# Reading an error plot for approximate mobility formulas

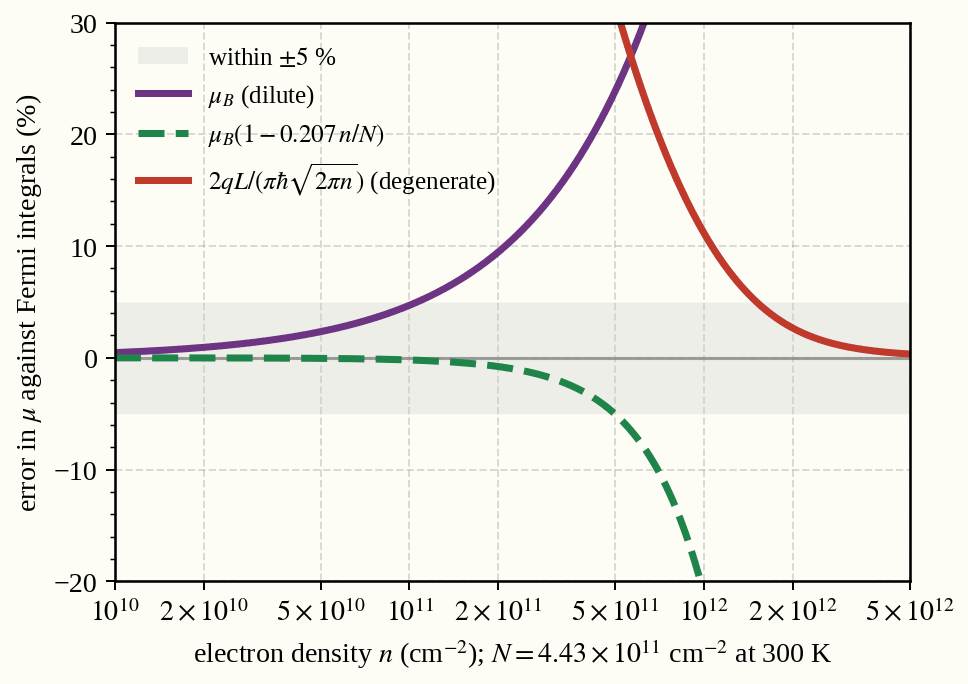

The curves test three formulas for the apparent mobility $\mu$ of a ballistic two-dimensional channel (parabolic band, small bias) against the full Fermi integrals. Here $\mu_B=qL/\sqrt{2\pi mkT}$, with channel length $L$, effective mass $m$ and elementary charge $q$.

**1. Set a tolerance.** The grey band allows 5%. Find where each curve crosses its edge:

- purple: good below about $1\times10^{11}\ \mathrm{cm^{-2}}$
- green: good below about $5\times10^{11}\ \mathrm{cm^{-2}}$
- red: good above about $1.5\times10^{12}\ \mathrm{cm^{-2}}$

Between the last two limits, use the integrals.

**2. Check the signs.** Purple and red both lie above zero, so both overestimate $\mu$. Where they cross, the two formulas give the same mobility, and both are wrong by the height of the crossing. Read that height: it is the worst error you make by always taking the smaller of the two.

**3. Check the growth.** Follow green from $2\times10^{11}$ to $4\times10^{11}\ \mathrm{cm^{-2}}$. Its error roughly quadruples, while purple's roughly doubles: the correction has removed the term linear in $n$.

**4. Carry the range over.** The errors depend only on $n/N$, where $N=mkT/(\pi\hbar^2)$. Green's limit is $5/4.43\approx1.1$, so for another mass or temperature, use it up to $n\approx1.1N$.